# Twisted bilayer graphene: tunnelling energy and magic angle from Dirac velocities

## Statement

Two graphene layers with Dirac velocity $v$ and lattice constant $a$, twisted by a small angle $\theta$, are coupled by equal AA and AB tunnelling energies $w>0$. In the lowest momentum-shell truncation, defined below, the signed velocity at the moiré Dirac point is

$$v^*=v\,\frac{1-3x^2}{1+6x^2},\qquad x=\frac{w}{\hbar vk_\theta},\qquad k_\theta=2\sin(\theta/2)\,K,\qquad K=\frac{4\pi}{3a}.\tag{1}$$

It vanishes at $x=1/\sqrt3$, which defines the first magic angle $\theta_m$. With $S=\sin^2(\theta/2)$ and $y=\sin^2(\theta_m/2)$, one has $3x^2=y/S$, so

$$v^*=v\,\frac{S-y}{S+2y},\qquad w=2\hbar vK\sqrt{y/3}.\tag{2}$$

For two angles $\theta_1<\theta_2$ with $r=v_1^*/v_2^*$ and $|r|<1$, $y$ is the unique positive root of

$$2(1-r)y^2+\left[r(2S_2-S_1)+S_2-2S_1\right]y-(1-r)S_1S_2=0.\tag{3}$$

## Inverse problem

The speeds $u_i=|v_i^*|$ below, made for this exercise, have independent standard errors $\Delta=$ 2 km/s. Take the angles as error-free and an assumed lattice constant $a=$ 0.25 nm. Find the model's $v$, $w$ and $\theta_m$.

| $i$ | $\theta_i$ (degrees) | $u_i$ (km/s) |
|---|---|---|
| 1 | 1.05 | 40 |
| 2 | 2.00 | 507 |
| 3 | 1.20 | 135 |

**Solution.** Speeds leave the sign of $r=\pm u_1/u_2$ open. For each sign, (3) gives $y$, and (2) gives $v=u_2(S_2+2y)/(S_2-y)$. The positive sign predicts $u_3=$ 135 km/s, the negative sign 66 km/s. The third reading selects the positive sign, giving

- $v=$ 1001 ± 6 km/s,
- $w=$ 110.1 ± 0.9 meV,
- $\theta_m=$ 0.990° ± 0.003°.

## Proof of the velocity formula

Take one valley and spin, measure $\mathbf k$ from the first layer's Dirac point, and omit the twist rotation of the sublattice Pauli matrices $\boldsymbol\sigma$. With $\phi_j=2\pi j/3$, $j=0,1,2$, define

$$\mathbf n_j=(\cos\phi_j,\sin\phi_j),\qquad \mathbf q_j=k_\theta(\sin\phi_j,-\cos\phi_j),$$

$$h(\mathbf k)=\hbar v\,\boldsymbol\sigma\cdot\mathbf k,\qquad h_j=h(\mathbf q_j),\qquad T_j=w(1+\mathbf n_j\cdot\boldsymbol\sigma).$$

The truncation keeps one spinor $\psi$ in the first layer and three, $\chi_j$, in the second:

$$h(\mathbf k)\psi+\sum_jT_j\chi_j=E\psi,\qquad T_j\psi+h(\mathbf k+\mathbf q_j)\chi_j=E\chi_j.$$

At $\mathbf k=0$ and $E=0$, the second equation gives $\chi_j=-h_j^{-1}T_j\psi$. Since $\mathbf n_j\cdot\boldsymbol\sigma$ anticommutes with $h_j$, $T_jh_j^{-1}T_j=0$, and the first holds for every $\psi$: there are two zero modes.

Using $\sum_j\mathbf n_j=0$ and $\sum_j(\mathbf n_j\cdot\mathbf k)\mathbf n_j=\tfrac32\mathbf k$, their overlap matrix is

$$1+\sum_jT_jh_j^{-2}T_j=1+2x^2\sum_j(1+\mathbf n_j\cdot\boldsymbol\sigma)=1+6x^2,$$

and the perturbation linear in $\mathbf k$ projects to

$$h(\mathbf k)+\sum_jT_jh_j^{-1}h(\mathbf k)h_j^{-1}T_j=h(\mathbf k)-2x^2\hbar v\sum_j(\mathbf n_j\cdot\mathbf k)(1+\mathbf n_j\cdot\boldsymbol\sigma)=(1-3x^2)h(\mathbf k).$$

First-order degenerate perturbation theory divides this by the overlap, giving $\hbar v^*\boldsymbol\sigma\cdot\mathbf k$ with $v^*$ from (1).

## Proof of the inversion

Eliminating $v$ from (2) gives

$$r(S_2-y)(S_1+2y)-(S_1-y)(S_2+2y)=0,$$

which expands to (3). The roots have product $-S_1S_2/2$, so just one is positive. The polynomial is negative at $y=0$ and equals $3S_2(S_2-S_1)>0$ at $y=S_2$. Hence $y<S_2$ and $v_2^*=+u_2$.

The twist angle $\theta$ is varied in the figure, which shows the speed $|v^*|$ from (2) with $v$ and $y$ fixed at the solution for each sign of $r$. Both curves pass through the first two readings, but the positive sign puts the magic angle below $\theta_1$, at 0.990°, and the negative sign above it, at 1.106°. Only the curve for the positive sign also meets the third reading, at $\theta_3=$ 1.20°.

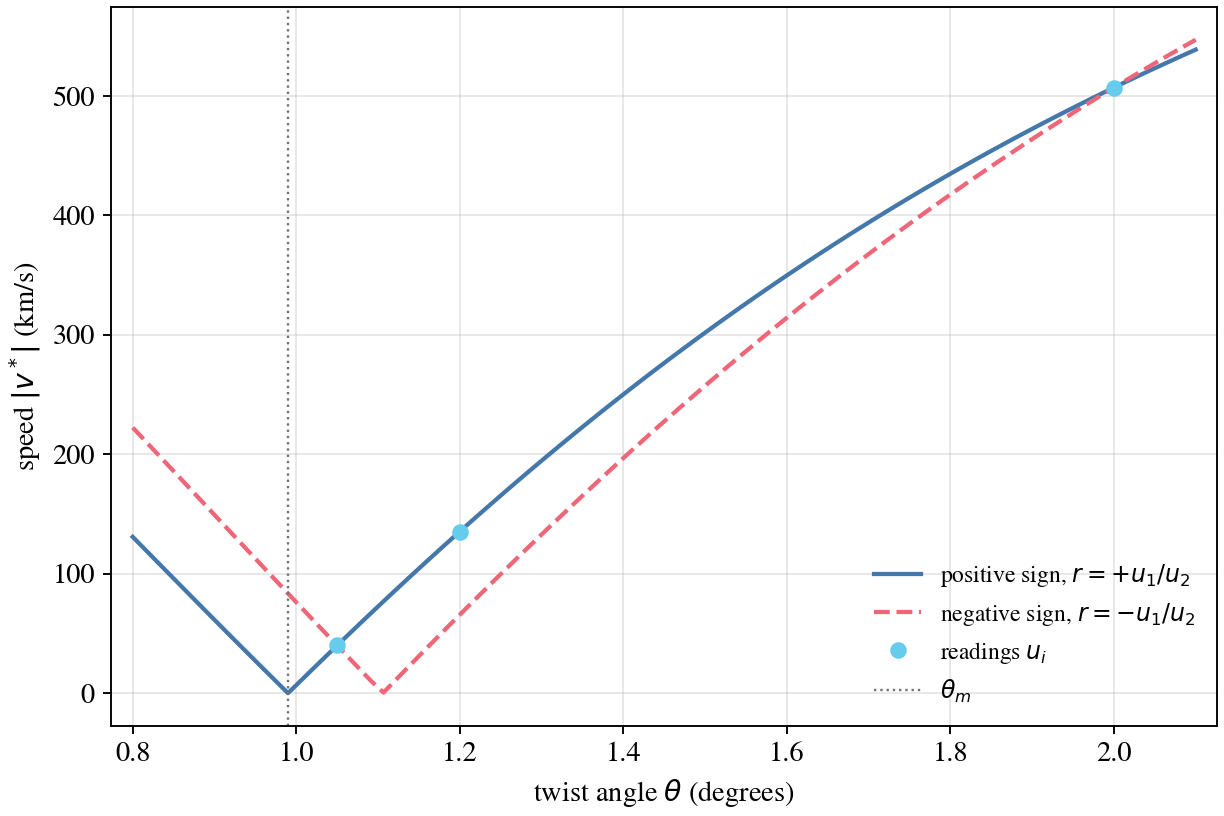

## Propagation of errors

To first order in $\epsilon_i=\delta u_i/u_i$, (2) gives

$$\epsilon_i=\delta\ln v-g_i\,\delta\ln y,\qquad g_i=\frac{3yS_i}{(S_i-y)(S_i+2y)}.$$

Solving for $i=1,2$, with $\delta\ln w=\delta\ln v+\tfrac12\delta\ln y$ and angles in radians,

$$\frac{\delta v}{v}=\frac{g_1\epsilon_2-g_2\epsilon_1}{g_1-g_2},\qquad \frac{\delta w}{w}=\frac{(g_1+\frac12)\epsilon_2-(g_2+\frac12)\epsilon_1}{g_1-g_2},\qquad \delta\theta_m=\frac{\epsilon_2-\epsilon_1}{g_1-g_2}\tan\frac{\theta_m}{2}.$$

Here $g_1=$ 8.65 and $g_2=$ 0.653. Adding the two independent contributions in quadrature, with $\epsilon_i$ of size $\Delta/u_i$, gives the quoted errors.

Because $g_1$ diverges as $\theta_1\to\theta_m$, a reading near the magic angle tolerates a large relative error: $u_1$ is uncertain by 5.0 %, but $\theta_m$ by 0.31 %. Since (3) does not contain $a$, the inferred $v$ and $\theta_m$ are independent of the assumed lattice constant, whereas $w\propto1/a$.